# Centroid shift of a Raman line from Gaussian phonon confinement

A spherical Gaussian confinement of an optical phonon mixes wave vectors around the zone centre. If the branch bends downwards from the zone centre, the Raman line moves to lower frequency. This appendix derives the shift of the line centroid, states how the intrinsic Lorentzian width has to be removed before a centroid exists, and applies the result to a model of a nanocrystalline silicon film.

## Premises and conventions

The variable $\omega$ is the Stokes Raman shift as an angular frequency, that is, the incident minus the scattered light frequency. A negative change of the centroid means a smaller Raman shift. Wave vectors $\mathbf q$ are in radians per length, and $q=|\mathbf q|$. The premises are these.

1. **Envelope.** The phonon amplitude in a crystallite centred at the origin has the envelope
$$f(r)=e^{-r^2/(2s^2)},\qquad s>0. \tag{1}$$
The length $s$ belongs to the amplitude. The squared amplitude is $e^{-r^2/s^2}$.

2. **Dispersion.** One isotropic optical branch takes part, with
$$\omega(q)=\omega_0-Aq^2,\qquad A>0. \tag{2}$$
The integrals over $\mathbf q$ first extend over all wave vectors; a finite cutoff is treated afterwards.

3. **Scattering amplitude.** The wave vector transferred by the light is set to zero. The amplitude for creating a phonon of wave vector $\mathbf q$ is proportional to the Fourier component $C(\mathbf q)$ of the envelope. All other factors in the scattering intensity are constant across the line.

4. **Intrinsic width.** Each phonon contributes a Lorentzian with the same half width at half maximum $\gamma$, whatever its wave vector.

5. **Film.** The crystallites scatter independently, so that their intensities add. They are free of strain, and $\omega_0$ and $A$ are the same in all of them.

## Weight of each wave vector

The Fourier component of the envelope is
$$C(\mathbf q)=\frac{1}{(2\pi)^{3/2}}\int f(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .$$
Since $r^2=x^2+y^2+z^2$, it is a product of three integrals of the form
$$J(q_x)=\int_{-\infty}^{\infty}e^{-x^2/(2s^2)}e^{-iq_xx}\,dx .$$
Differentiation gives a factor $-ix$ in the integrand. With $x\,e^{-x^2/(2s^2)}=-s^2\,\frac{d}{dx}e^{-x^2/(2s^2)}$ and one integration by parts, whose boundary terms vanish,
$$\frac{dJ}{dq_x}=is^2\int_{-\infty}^{\infty}\left(\frac{d}{dx}e^{-x^2/(2s^2)}\right)e^{-iq_xx}\,dx=is^2(iq_x)J=-s^2q_xJ .$$
The Gaussian integral supplies $J(0)=s\sqrt{2\pi}$, so $J(q_x)=s\sqrt{2\pi}\,e^{-s^2q_x^2/2}$. The product of the three factors is
$$C(\mathbf q)=s^3e^{-s^2q^2/2}. \tag{3}$$

To first order in the scattering interaction, Fermi's golden rule adds the squared amplitudes of the different final phonons. The weight of $\mathbf q$ is therefore $|C(\mathbf q)|^2\propto e^{-s^2q^2}$. Because $\int e^{-s^2q^2}d^3q=(\pi/s^2)^{3/2}$, the normalised weight is
$$P(\mathbf q)=\left(\frac{s^2}{\pi}\right)^{3/2}e^{-s^2q^2}. \tag{4}$$
Squaring the amplitude has doubled the exponent of (3). This factor of two enters the final coefficient.

## Spectrum without intrinsic width

For $\gamma\to0$ the normalised spectrum is
$$g(\omega)=\int P(\mathbf q)\,\delta\bigl(\omega-\omega_0+Aq^2\bigr)\,d^3q .$$
Let $x=\omega_0-\omega=Aq^2$ be the downward displacement from $\omega_0$. The weight in a spherical shell is $4\pi q^2P\,dq$, and $dq=dx/(2\sqrt{Ax})$. With the abbreviation
$$\theta=\frac{A}{s^2},$$
the density in $x$ becomes
$$p(x)=\frac{4s^3}{\sqrt\pi}\,\frac{x}{A}\,e^{-s^2x/A}\,\frac{1}{2\sqrt{Ax}}
=\frac{2}{\sqrt\pi\,\theta^{3/2}}\,\sqrt{x}\,e^{-x/\theta},\qquad x>0, \tag{5}$$
and $p(x)=0$ for $x<0$. This is a gamma distribution of shape $3/2$ and scale $\theta$. All its weight lies below $\omega_0$.

## Centroid

The centroid is the mean frequency of the spectrum $g$:
$$\bar\omega=\int\omega\,g(\omega)\,d\omega=\omega_0-A\langle q^2\rangle .$$
By (4), each Cartesian component of $\mathbf q$ has the density $(s/\sqrt\pi)\,e^{-s^2q_x^2}$. Integration by parts gives
$$\langle q_x^2\rangle=\frac{s}{\sqrt\pi}\int_{-\infty}^{\infty}q_x^2e^{-s^2q_x^2}\,dq_x
=\frac{1}{2s^2}\,\frac{s}{\sqrt\pi}\int_{-\infty}^{\infty}e^{-s^2q_x^2}\,dq_x=\frac{1}{2s^2}.$$
The three components contribute equally, so $\langle q^2\rangle=3/(2s^2)$ and
$$\boxed{\;\Delta\equiv\bar\omega-\omega_0=-\frac{3A}{2s^2}\;} \tag{6}$$

The same coefficient follows in real space. The dispersion (2) corresponds to the operator $\omega_0+A\nabla^2$, because $\nabla^2$ acts on a plane wave as $-q^2$. Its mean in the envelope state is, after one integration by parts,
$$\bar\omega=\omega_0-A\,\frac{\int|\nabla f|^2d^3r}{\int f^2d^3r}.$$
Here $\nabla f=-\mathbf r f/s^2$, and the density proportional to $f^2=e^{-r^2/s^2}$ has variance $s^2/2$ along each axis. The quotient is therefore $(3s^2/2)/s^4=3/(2s^2)$, in agreement with (6).

The density (5) also fixes the shape of the line before Lorentzian broadening. Its derivative vanishes where $1/(2x)=1/\theta$, so the maximum lies at
$$\omega_{\text{max}}-\omega_0=-\frac{\theta}{2}=\frac{\Delta}{3}. \tag{7}$$
The second moment of (5) is $15\theta^2/4$. Subtracting the squared mean $9\theta^2/4$ leaves the variance $3\theta^2/2$, and the standard deviation is $\sqrt{3/2}\,\theta$. The position of the maximum of this width-free line thus gives a third of the centroid shift, and inserting it in (6) would overestimate $s$ by a factor $\sqrt3$.

## Removal of the Lorentzian width

With the intrinsic width present, the measured normalised line is the convolution
$$I(\omega)=\int g(\omega')\,\frac{\gamma/\pi}{(\omega-\omega')^2+\gamma^2}\,d\omega'. \tag{8}$$
The first moment of a Lorentzian does not converge absolutely, because its integrand falls off as the inverse of the distance from the centre. A centroid of $I$ therefore depends on how the integration limits go to infinity.

To obtain this dependence, take the window from $\omega_0-W$ to $\omega_0+kW$ with fixed $k>0$. A component centred at $\omega_0-x$ contributes, with $v=\omega-\omega_0+x$,
$$\int_{x-W}^{x+kW}\frac{(v-x)\,\gamma/\pi}{v^2+\gamma^2}\,dv
=\frac{\gamma}{2\pi}\ln\frac{(kW+x)^2+\gamma^2}{(W-x)^2+\gamma^2}-x\,w(x),$$
where $w(x)$ is the part of the Lorentzian's area inside the window. For fixed $x$ and $W\to\infty$, $w(x)\to1$ and the expression tends to $(\gamma/\pi)\ln k-x$.

The average over $x$ may be taken after the limit. For $x\le W/2$ the logarithm is bounded independently of large $W$. For $x>W/2$ it grows no faster than a logarithm of a polynomial in $W$ and $x$, while the weight (5) decays exponentially. The term $x\,w(x)$ is bounded by $x$, which has a finite mean. Hence
$$\lim_{W\to\infty}\bigl(\bar\omega_{\text{window}}-\omega_0\bigr)=\Delta+\frac{\gamma}{\pi}\ln k. \tag{9}$$
Different values of $k$ give different centroids, even for infinitely wide windows. A window symmetric about $\omega_0$, with $k=1$, gives $\Delta$ in this limit.

Deconvolution removes the ambiguity. Define the transforms
$$\hat I(t)=\int I(\omega)e^{-i\omega t}\,d\omega,\qquad \hat g(t)=\int g(\omega)e^{-i\omega t}\,d\omega .$$
The Lorentzian is the inverse transform of a decaying exponential,
$$\frac{1}{2\pi}\int_{-\infty}^{\infty}e^{-\gamma|t|}e^{iut}\,dt=\frac{\gamma/\pi}{u^2+\gamma^2},$$
so the convolution theorem turns (8) into $\hat I(t)=e^{-\gamma|t|}\hat g(t)$. Removal of the intrinsic width is the multiplication
$$\hat g(t)=e^{\gamma|t|}\,\hat I(t). \tag{10}$$

The spectrum $g$ has a finite first absolute moment, so $\hat g$ may be differentiated under the integral sign. With $\hat g(0)=1$, this yields
$$\bar\omega=i\,\hat g'(0). \tag{11}$$
For the confined phonon, $\omega=\omega_0-x$ and the integral $\int_0^\infty\sqrt x\,e^{-px}dx=\frac{\sqrt\pi}{2}p^{-3/2}$, valid for $\operatorname{Re}p>0$, is used with $p=1/\theta-it$. The result is
$$\hat g(t)=e^{-i\omega_0t}\,(1-i\theta t)^{-3/2}, \tag{12}$$
on the branch that equals one at $t=0$. Its derivative there is $-i\omega_0+\frac{3}{2}i\theta$. Equation (11) then gives $\bar\omega=\omega_0-\frac32\theta$, which is (6). The centroid in (6) is thus the one obtained from a measured line through (10) and (11).

## From envelope length to crystallite size

Equation (6) contains $s$. A crystallite diameter $D$ enters through a boundary convention. Let the amplitude at the surface $r=D/2$ be a fixed fraction $\eta$ of its central value, with $0<\eta<1$:
$$e^{-D^2/(8s^2)}=\eta\quad\Longrightarrow\quad s^2=\frac{D^2}{8\ln(1/\eta)}. \tag{13}$$
Insertion in (6) gives
$$\Delta=-\frac{12A\ln(1/\eta)}{D^2}. \tag{14}$$
The shift scales as $D^{-2}$ under the condition that $\eta$ and $A$ do not change with size. Halving the diameter then multiplies the shift by four. The coefficient depends on $\eta$, so a diameter inferred from $\Delta$ has to be stated together with the boundary convention.

For a film with several sizes, let $p_j$ be the fraction of the integrated intensity that comes from diameter $D_j$. The centroid is linear in the spectrum, hence
$$\Delta=-12A\ln(1/\eta)\sum_j\frac{p_j}{D_j^2}.$$
The diameter obtained by applying (14) to the whole film is $D_{\text{eff}}=(\sum_jp_jD_j^{-2})^{-1/2}$. If the integrated intensity of a crystallite is proportional to its volume and $n_j$ crystallites have diameter $D_j$, then $p_j\propto n_jD_j^3$ and
$$D_{\text{eff}}^2=\frac{\sum_jn_jD_j^3}{\sum_jn_jD_j}. \tag{15}$$

## Effect of a finite wave-vector range

Suppose that the weights are restricted to a sphere $q\le Q$ and renormalised there. Put $X=Qs$ and
$$M(X)=\int_0^Xu^2e^{-u^2}du=\frac{\sqrt\pi}{4}\operatorname{erf}X-\frac{X}{2}e^{-X^2}.$$
Integration by parts gives
$$\int_0^Xu^4e^{-u^2}du=\frac32M(X)-\frac{X^3}{2}e^{-X^2}.$$
With $u=qs$, the mean square wave vector is the ratio of these two integrals divided by $s^2$. The centroid shift becomes
$$\Delta_Q=-\frac{3A}{2s^2}\,(1-\epsilon),\qquad
\epsilon=\frac{X^3e^{-X^2}}{3M(X)}. \tag{16}$$
The cutoff reduces the magnitude of the shift. Since $\epsilon$ depends on $Qs$, the inverse-square law is recovered in the limit $Qs\to\infty$, where $\epsilon\to0$.

## Numerical illustration: a nanocrystalline silicon film

The model film consists of equal spherical crystallites of diameter $D=$ 5 nm. Spectroscopic wavenumbers are used, $\tilde\nu=\omega/(2\pi c)$, and the curvature and the intrinsic half width are converted in the same way, $\tilde A=A/(2\pi c)$ and $\tilde\gamma=\gamma/(2\pi c)$. The shift equations (6), (7), (9), (14) and the first part of (16) keep their form, since both sides are divided by $2\pi c$.

The zone-centre wavenumber is set to the compiled optical-phonon value for silicon, 517 cm⁻¹ at 300 K (Ioffe Institute). The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| curvature $\tilde A$ | 0.9 cm⁻¹ nm² |
| relative surface amplitude $\eta$ | 0.01 |
| wave-vector cutoff $Q$ | 5 nm⁻¹ |
| intrinsic half width $\tilde\gamma$ | 1.5 cm⁻¹ |

Equation (13) gives the envelope length $s=$ 0.824 nm, and the scale of the distribution (5) is $\tilde A/s^2=$ 1.33 cm⁻¹. The centroid shift from (6) is
$$\tilde\Delta=-\frac{3\tilde A}{2s^2},$$
with the value −1.99 cm⁻¹. The centroid therefore lies at 515.0 cm⁻¹.

Before Lorentzian broadening, the maximum of the line is displaced by −0.663 cm⁻¹ according to (7), and the standard deviation is 1.62 cm⁻¹. The cutoff changes the magnitude of the centroid shift by the relative amount $\epsilon=$ 2.3 × 10⁻⁶, from (16).

The two curves for the magnitude of the centroid shift coincide at large diameters, where both follow the inverse-square law (14), and separate at small diameters, where the cutoff makes the shift smaller. They show $|\tilde\Delta|$ against $D$ without a cutoff and with $Q=$ 5 nm⁻¹, for fixed $\tilde A=$ 0.9 cm⁻¹ nm² and $\eta=$ 0.01. The vertical line marks the model film with $D=$ 5 nm, which lies in the range of the inverse-square law.

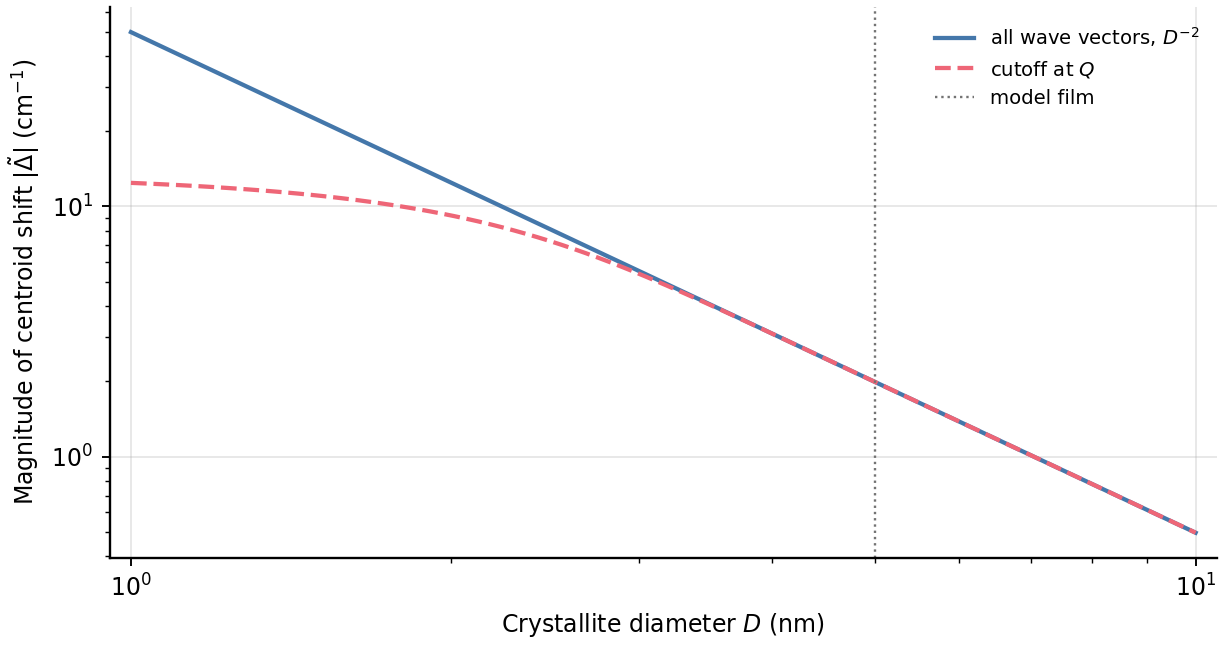

If the Lorentzian width were left in the data and the window reached 2 times as far above $\omega_0$ as below it, the limit (9) would add 0.331 cm⁻¹ to the centroid. This is 17 percent of the magnitude of the confinement shift. Applying (10) first removes this contribution and leaves $\tilde\Delta$. These shifts are results of the model with its assumed curvature and surface amplitude.